# The two-electron δ manifold of a quadruple bond

Two equal square $\mathrm{ML_4}$ units (M a metal atom, L a ligand) are stacked on a common $z$ axis, and unit B is turned about this axis by the angle $\chi$ relative to unit A. The eclipsed form is $\chi=0$ and the staggered form is $\chi=\pi/4$, or 45°. The twist $\chi$ lies between these limits, and angles in formulas are in radians.

Of the eight electrons of the quadruple bond, six fill one σ and two π orbitals and are frozen into a core together with all inner and ligand electrons. The remaining two move in the space of two real orbitals, $a$ on A and $b$ on B. Their Hamiltonian is $H=h(1)+h(2)+e^2/4\pi\varepsilon_0r_{12}$, where $h$ holds the kinetic energy and the field of the core. The units are rigid, the M–M distance is fixed, and $H$ contains no spin operators. Excitation energies are therefore vertical, and each state has a definite total spin.

## Problem 1. The orbital gap

Let the M–L bonds of each unit point along its local $x$ and $y$ directions. Assign the $d_{x^2-y^2}$ orbitals to M–L bonding, so that $a$ and $b$ are the local $d_{xy}$ orbitals. In cylindrical coordinates,

$$a=g_A(\rho,z)\sin2\varphi,\qquad b=g_B(\rho,z)\sin2(\varphi-\chi),$$

where $g_A$ and $g_B$ are mirror images in the midplane. Adopt the angular overlap premise that the coupling $\beta=\langle a|h|b\rangle$ comes from the kinetic energy and an axially symmetric potential, with $\beta=\beta_0<0$ at $\chi=0$. Take $\alpha=\langle a|h|a\rangle=\langle b|h|b\rangle$ to be independent of $\chi$, and treat $a$ and $b$ as orthonormal. Find the molecular orbitals and their gap.

**Solution.**

*Why the angle is doubled.* The kinetic energy and an axial potential change the factor $g_B$ and leave the angular factor of $b$ as it is. The whole dependence of $\beta$ on the twist thus lies in

$$\int_0^{2\pi}\sin2\varphi\,\sin2(\varphi-\chi)\,d\varphi=\pi\cos2\chi,$$

so $\beta=\beta_0\cos2\chi$.

*From coupling to gap.* The matrix of $h$ has equal diagonal elements, and its eigenvectors are

$$\delta=\frac{a+b}{\sqrt2},\qquad \delta^\ast=\frac{a-b}{\sqrt2},$$

with energies $\alpha+\beta$ and $\alpha-\beta$. The star marks the antibonding orbital. Writing these energies as $\alpha\mp W/2$ gives

$$W=W_0\cos2\chi,\qquad W_0=-2\beta_0>0. \tag{1}$$

The gap closes at $\chi=\pi/4$, where $b$ has the angular factor $-\cos2\varphi$ and cannot couple to $\sin2\varphi$.

## Problem 2. The repulsion integrals

For real orbitals define

$$(\mu\nu|\lambda\tau)=\iint\mu(1)\nu(1)\,\frac{e^2}{4\pi\varepsilon_0r_{12}}\,\lambda(2)\tau(2)\,d^3r_1\,d^3r_2 .$$

Assume zero differential overlap: drop every repulsion integral in which one electron carries the product $ab$. Keep $U=(aa|aa)=(bb|bb)$ and $V=(aa|bb)$, and take both to be independent of $\chi$. Find the Coulomb and exchange integrals of $\delta$ and $\delta^\ast$.

**Solution.**

*Three Coulomb integrals become one.* The one-electron densities are

$$\delta^2=\tfrac12(a^2+b^2)+ab,\qquad \delta^{\ast2}=\tfrac12(a^2+b^2)-ab,\qquad \delta\delta^\ast=\tfrac12(a^2-b^2).$$

Without the term $ab$ the first two coincide, and

$$(\delta\delta|\delta\delta)=(\delta^\ast\delta^\ast|\delta^\ast\delta^\ast)=(\delta\delta|\delta^\ast\delta^\ast)=\tfrac12(U+V)\equiv J.$$

*Why the exchange integral survives.* The third density contains no product $ab$, so nothing is dropped from it:

$$K\equiv(\delta\delta^\ast|\delta\delta^\ast)=\tfrac14(U-V-V+U)=\tfrac12(U-V). \tag{2}$$

This is the Coulomb self-repulsion of a real, nonzero density. It is positive because the Fourier transform of $1/r_{12}$ is positive. By (2), $2{}K$ is the extra repulsion paid when two electrons on different atoms are brought onto the same atom, and it remains finite when $W$ vanishes.

*Which gap $W$ is.* For the closed shell with both electrons in $\delta$, the Hartree–Fock orbital energies are $\alpha-W/2+J$ and $\alpha+W/2+2{}J-K$. Their difference is $W+J-K=W+V$. The $W$ of (1) is the gap of the core operator $h$ and is smaller than this Hartree–Fock gap by $V$.

## Problem 3. The four levels

Find all eigenvalues of $H$ in the space of $\delta$ and $\delta^\ast$, and refer them to the ground state.

**Solution.**

*Counting.* Two electrons in four spin orbitals give six states: three singlets and the three components of one triplet. Write $|\mu\nu\rangle$ for $\mu(1)\nu(2)$. Symmetric spatial functions take the singlet spin function, and antisymmetric ones take a triplet spin function. The spatial basis is $|\delta\delta\rangle$, $|\delta^\ast\delta^\ast\rangle$ and

$$\Psi_S=\frac{|\delta\delta^\ast\rangle+|\delta^\ast\delta\rangle}{\sqrt2},\qquad \Psi_T=\frac{|\delta\delta^\ast\rangle-|\delta^\ast\delta\rangle}{\sqrt2}.$$

*What can mix.* The model Hamiltonian is unchanged when $a$ and $b$ are interchanged. This operation keeps $\delta$ and reverses the sign of $\delta^\ast$, so the two closed shells are even while $\Psi_S$ and $\Psi_T$ are odd. The two odd functions differ in spin, and each is therefore an eigenfunction by itself.

*The open shells.* Their one-electron energy is $2\alpha$, and their repulsion is $J+K$ for the singlet and $J-K$ for the triplet. With $E_c=2\alpha+J$ the energies are $E_c+K$ and $E_c-K$.

*Why $K$ appears a second time.* The element that joins the closed shells is $\langle\delta\delta|H|\delta^\ast\delta^\ast\rangle=(\delta\delta^\ast|\delta\delta^\ast)$. For real orbitals this is the exchange integral itself. In the basis $|\delta\delta\rangle$, $|\delta^\ast\delta^\ast\rangle$ the even block is

$$H_{\rm even}=E_c\,\mathbf 1+\begin{pmatrix}-W&K\\K&W\end{pmatrix}. \tag{3}$$

Its secular equation is $(E-E_c)^2=W^2+K^2$, with roots

$$E=E_c\pm R,\qquad R=\sqrt{W^2+K^2}.$$

*The ladder.* For $W>0$ we have $R>K$, and the four levels ascend in the order $E_c-R$, $E_c-K$, $E_c+K$, $E_c+R$. Measured from the singlet ground state, the triplet, the singlet $\delta\delta^\ast$ state and the doubly excited singlet lie at

$$E_T=R-K,\qquad E_S=R+K,\qquad E_D=2R. \tag{4}$$

*Relations among the levels.* Subtracting, adding and multiplying the first two energies gives

$$E_S-E_T=2{}K,\qquad E_S+E_T=E_D,\qquad E_SE_T=W^2. \tag{5}$$

The orbital gap is the geometric mean of the triplet and singlet excitation energies. It lies above the first and below the second.

## Problem 4. The bond order

Define the δ bond order as $p=\tfrac12(n_\delta-n_{\delta^\ast})$, where the $n$ are the occupation numbers of the two orbitals. Find $p$ in the ground state, and find the probability that both electrons sit on the same atom.

**Solution.**

*One angle fixes the state.* Put $W=R\cos2\theta$ and $K=R\sin2\theta$, with $0<\theta\le\pi/4$. The matrix in (3) sends the column $(\cos\theta,-\sin\theta)$ into $-R$ times itself. The ground state and its orthogonal partner are therefore

$$\Psi_0=\cos\theta\,|\delta\delta\rangle-\sin\theta\,|\delta^\ast\delta^\ast\rangle,\qquad \Psi_D=\sin\theta\,|\delta\delta\rangle+\cos\theta\,|\delta^\ast\delta^\ast\rangle .$$

*Occupations.* The two configurations differ in both orbitals, so they contribute no cross term to the one-electron density matrix. That matrix is diagonal, with $n_\delta=2\cos^2\theta$ and $n_{\delta^\ast}=2\sin^2\theta$. Hence

$$p=\cos2\theta=\frac WR. \tag{6}$$

Since $K>0$, the bond order is less than 1 even in the eclipsed form.

*The same number in the atomic basis.* Transforming the density matrix to $a$ and $b$ gives $P_{aa}=P_{bb}=\tfrac12(n_\delta+n_{\delta^\ast})=1$ and $P_{ab}=\tfrac12(n_\delta-n_{\delta^\ast})=p$. Thus (6) is also the Coulson bond order $P_{ab}$. Each atom keeps one δ electron on average at every twist, so the atomic populations carry no information on the strength of the bond.

*What the minus sign does.* Expanding $\delta$ and $\delta^\ast$ gives

$$\Psi_0=\frac{\cos\theta-\sin\theta}{2}\bigl(|aa\rangle+|bb\rangle\bigr)+\frac{\cos\theta+\sin\theta}{2}\bigl(|ab\rangle+|ba\rangle\bigr). \tag{7}$$

The admixture of $|\delta^\ast\delta^\ast\rangle$ removes amplitude from the ionic terms and adds it to the covalent ones. The ionic weight is

$$w=\tfrac12(1-\sin2\theta)=\tfrac12\left(1-\frac KR\right). \tag{8}$$

It runs from $1/2$ in the molecular orbital limit $K/W\to0$ to zero in the Heitler–London limit $W/K\to0$.

## Problem 5. Which level gives the band

Place the centroids of $a^2$ and $b^2$ on the axis at $z=-d/2$ and $z=+d/2$, and drop dipole integrals over the product $ab$. Find the electric dipole transitions from the ground state. Use the orientation-averaged oscillator strength $f=(2m_e/3\hbar^2)\,\Delta E\,|\langle\Psi|\mathbf r_1+\mathbf r_2|\Psi_0\rangle|^2$ for a final state $\Psi$ at excitation energy $\Delta E$.

**Solution.**

*One configuration, two charge distributions.* In the atomic basis the open shells are

$$\Psi_S=\frac{|aa\rangle-|bb\rangle}{\sqrt2},\qquad \Psi_T=\frac{|ba\rangle-|ab\rangle}{\sqrt2}.$$

The singlet is purely ionic and the triplet purely covalent. Their splitting $2{}K$ in (5) is thus the difference $U-V$ of (2).

*The transition moment.* Both centroids lie on the axis, so the $x$ and $y$ components vanish. The operator $Z=z_1+z_2$ multiplies $|aa\rangle$ by $-d$, $|bb\rangle$ by $+d$ and the covalent products by zero. Applied to (7) it gives

$$Z\Psi_0=-\frac{d\,(\cos\theta-\sin\theta)}{\sqrt2}\,\Psi_S .$$

The right side has no component along $\Psi_T$ or $\Psi_D$. The manifold therefore has a single dipole-allowed band from the ground state, polarised along the M–M axis and located at $E_S$. Its squared moment is $|\langle\Psi_S|Z|\Psi_0\rangle|^2=d^2w$, proportional to the ionic weight of the ground state.

*The strength.* With (4) and (8),

$$f=\frac{2m_e}{3\hbar^2}\,(R+K)\,d^2\,\frac{R-K}{2R}=\frac{m_ed^2}{3\hbar^2}\,\frac{W^2}{R}. \tag{9}$$

## Problem 6. Twisting to the staggered form

Follow the levels, the bond order and the band as $\chi\to\pi/4$. Find the contribution of the δ pair to the energy of twisting.

**Solution.**

*The end point.* At $\chi=\pi/4$ we have $W=0$, $R=K$ and $\theta=\pi/4$. Equations (4), (6) and (9) give

$$E_T=0,\qquad E_S=E_D=2{}K,\qquad p=0,\qquad f=0. \tag{10}$$

The ground state has become the covalent singlet $(|ab\rangle+|ba\rangle)/\sqrt2$, degenerate with the covalent triplet. The two ionic singlets lie $U-V$ higher. The band thus tends to the finite energy $2{}K$ while its strength tends to zero.

*Why the limit is $2{}K$ and not $K$.* The single configuration $|\delta\delta\rangle$ has the energy $E_c-W$. Taken as the ground state, it would put the band at $W+K$, with the limit $K$. The mixing in (3) lowers the ground state by a further $R-W$, which grows to $K$ at the staggered form and supplies the other half.

*The approach.* For $W<K$, expansion of the square root gives

$$E_T=E_S-2{}K=\frac{W^2}{2{}K}-\frac{W^4}{8{}K^3}+\dots$$

The leading term equals $4\beta^2/(U-V)$, the second-order stabilisation of the covalent singlet by the even ionic state. Put $\chi=\pi/4-\eta$, so that $W=W_0\sin2\eta$. To leading order in $\eta$,

$$p\simeq\frac{2W_0}{K}\,\eta,\qquad E_S-2{}K\simeq\frac{2W_0^2}{K}\,\eta^2 .$$

The bond order vanishes linearly, and the band reaches its limit with zero slope.

*Finding $2{}K$ where the band is still allowed.* The first and third relations of (5) combine to $E_S(E_S-2{}K)=W^2$, or

$$E_S=2{}K+W_0^2\,\frac{\cos^2(2\chi)}{E_S}.$$

A plot of $E_S$ against $\cos^2(2\chi)/E_S$ is a straight line with intercept $2{}K$ and slope $W_0^2$. Band energies at two different twists therefore determine both parameters.

*The cost of the twist.* Since $\alpha$, $U$ and $V$ are constant, so is $E_c$. The ground-state energy $E_c-R$ has the slope $-(W/R)\,dW/d\chi=2pW_0\sin2\chi$. Its total rise from the eclipsed to the staggered form is

$$\Delta E_\delta=R_0-K,\qquad R_0=\sqrt{W_0^2+K^2}. \tag{11}$$

The δ contribution to the twisting energy equals the triplet excitation energy of the eclipsed form.

## Problem 7. What zero differential overlap decides

Keep $a$ and $b$ orthonormal, but restore the integrals $k=(ab|ab)$ and $\ell=(aa|ab)=(bb|ab)$. Determine which of the results (4), (6) and (10) change.

**Solution.**

*The Coulomb integrals separate.* The densities of Problem 2, now with the term $ab$, give

$$(\delta\delta|\delta\delta)=J+k+2\ell,\qquad (\delta^\ast\delta^\ast|\delta^\ast\delta^\ast)=J+k-2\ell,\qquad (\delta\delta|\delta^\ast\delta^\ast)=J-k.$$

Here $J$ still stands for $(U+V)/2$, and $K$ keeps the value (2).

*One integral is absorbed.* Half the difference of the closed-shell energies is now $-2(\beta+\ell)$. With this quantity taken as $W$, the even block has the form (3) with $E_c+k$ in place of $E_c$. Its eigenvectors and the bond order $W/R$ are unchanged in form.

*The other shifts the open shells.* Their energies become $E_c-k\pm K$. Measured from the lowest singlet,

$$E_T=R-K-2k,\qquad E_S=R+K-2k,\qquad E_D=2R. \tag{12}$$

As the self-repulsion of the density $ab$, the integral $k$ is positive unless that density vanishes everywhere. The triplet then falls below the lowest singlet when $R<K+2k$, that is, when

$$W^2<4k(K+k). \tag{13}$$

At $W=0$ the triplet is lower by $2k$, and the singlet excitation energy is $2(K-k)$. The energies $E_T$ and $E_S$ in (4) and the degeneracies in (10) thus rest on the premise $k=0$.

## Problem 8. A model of $\mathrm{Mo_2Cl_8^{4-}}$

Treat $\mathrm{Mo_2Cl_8^{4-}}$ as two rigid square $\mathrm{MoCl_4}$ units under the premises of Problems 1 to 6. Assume an eclipsed gap $W_0$ of 1.4 eV and an exchange integral $K$ of 0.8 eV. Both are round model parameters, and all numbers below belong to this model. Count the electrons and tabulate the manifold against the twist. Find the twisting energy and the angle at which $p=1/2$. Finally, find the effect of an assumed two-centre exchange integral $k$ of 0.01 eV.

**Solution.**

*The count.* With each chlorine taken as $\mathrm{Cl^-}$, each molybdenum has the oxidation number $(8-4)/2$ and is Mo(II). A group 6 atom in this state keeps four d electrons, so the pair has eight. The model core $\sigma^2\pi^4$ takes six and leaves two for the δ manifold. The total M–M bond order is $3+p$.

*The manifold.* Equations (1), (4), (6), (8) and (9) give the following values. The distance $d$ cancels from the ratio of oscillator strengths.

| $\chi$ (degrees) | $W$ (eV) | $E_T$ (eV) | $E_S$ (eV) | $E_D$ (eV) | $p$ | $w$ | $f/f(0)$ |
|---|---|---|---|---|---|---|---|
| 0 | 1.400 | 0.812 | 2.412 | 3.225 | 0.868 | 0.252 | 1 |
| 15 | 1.212 | 0.653 | 2.253 | 2.905 | 0.835 | 0.225 | 0.833 |
| 30 | 0.700 | 0.263 | 1.863 | 2.126 | 0.659 | 0.124 | 0.379 |
| 40 | 0.243 | 0.036 | 1.636 | 1.672 | 0.291 | 0.022 | 0.058 |
| 45 | 0 | 0 | 1.600 | 1.600 | 0 | 0 | 0 |

*The eclipsed form.* The band lies at 2.41 eV, a wavelength of 514 nm. Electron repulsion places it 1.01 eV above the orbital gap. The occupations are 1.87 for $\delta$ and 0.13 for $\delta^\ast$, and the total M–M bond order is 3.87.

*The bond order falls more slowly than the gap.* By (6), $p/p(0)=(W/W_0)(R_0/R)$, and the second factor exceeds 1 at every nonzero twist. At 30° the gap has halved, while $p$ keeps 76 percent of its eclipsed value. The condition $p=1/2$ requires $W=K/\sqrt3$, or $\cos2\chi=K/(\sqrt3\,W_0)$, which gives a twist of 35.4°.

*The twisting energy.* Equation (11) gives 0.812 eV. The single configuration $|\delta\delta\rangle$, with energy $E_c-W$, would give the full $W_0$ of 1.4 eV. The difference arises because configuration mixing lowers the staggered form by 0.8 eV and the eclipsed form by the smaller amount of 0.212 eV.

*The two-centre exchange.* Take $k$ to be independent of the twist, and let the $W$ of Problem 7 follow (1) with the same $W_0$. By (12), every entry for $E_T$ and $E_S$ drops by 0.020 eV, while $E_D$ and the bond order of the lowest singlet stay as tabulated. By (13), the triplet becomes the ground state beyond a twist of 41.3°.

*The staggered limit.* With $k=0$, the full twist closes the orbital gap, brings the triplet down to the ground state and lowers the total bond order to 3. The singlet band fades as it moves to $2{}K$, which is 1.60 eV or 775 nm, and so retains 66 percent of its eclipsed energy when the δ bond order has fallen to zero.

How closely do the excitation energies follow the orbital gap as the bond is twisted? The plot shows $E_T$, $E_S$ and $E_D$ of (4) together with the gap $W$ against $\chi$, for $W_0$ = 1.4 eV, $K$ = 0.8 eV and $k=0$. The gap lies between $E_T$ and $E_S$ and closes linearly at the staggered form, whereas the triplet reaches zero with zero slope and the two excited singlets level off and meet at $2{}K$ = 1.60 eV.

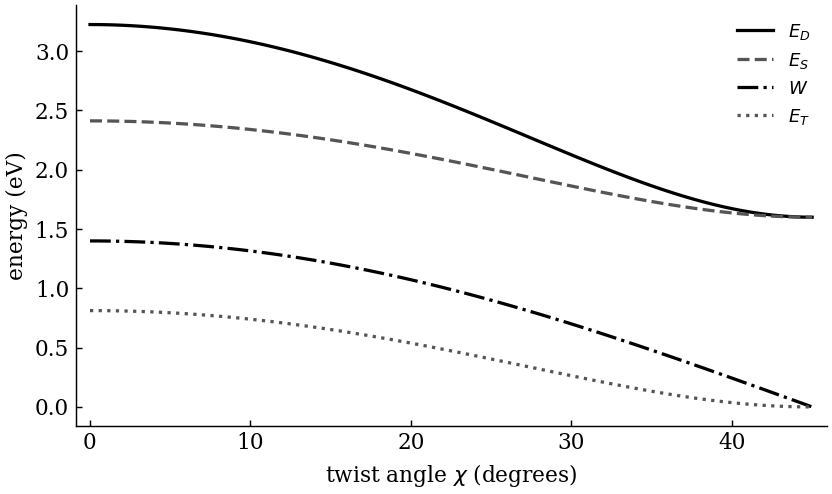

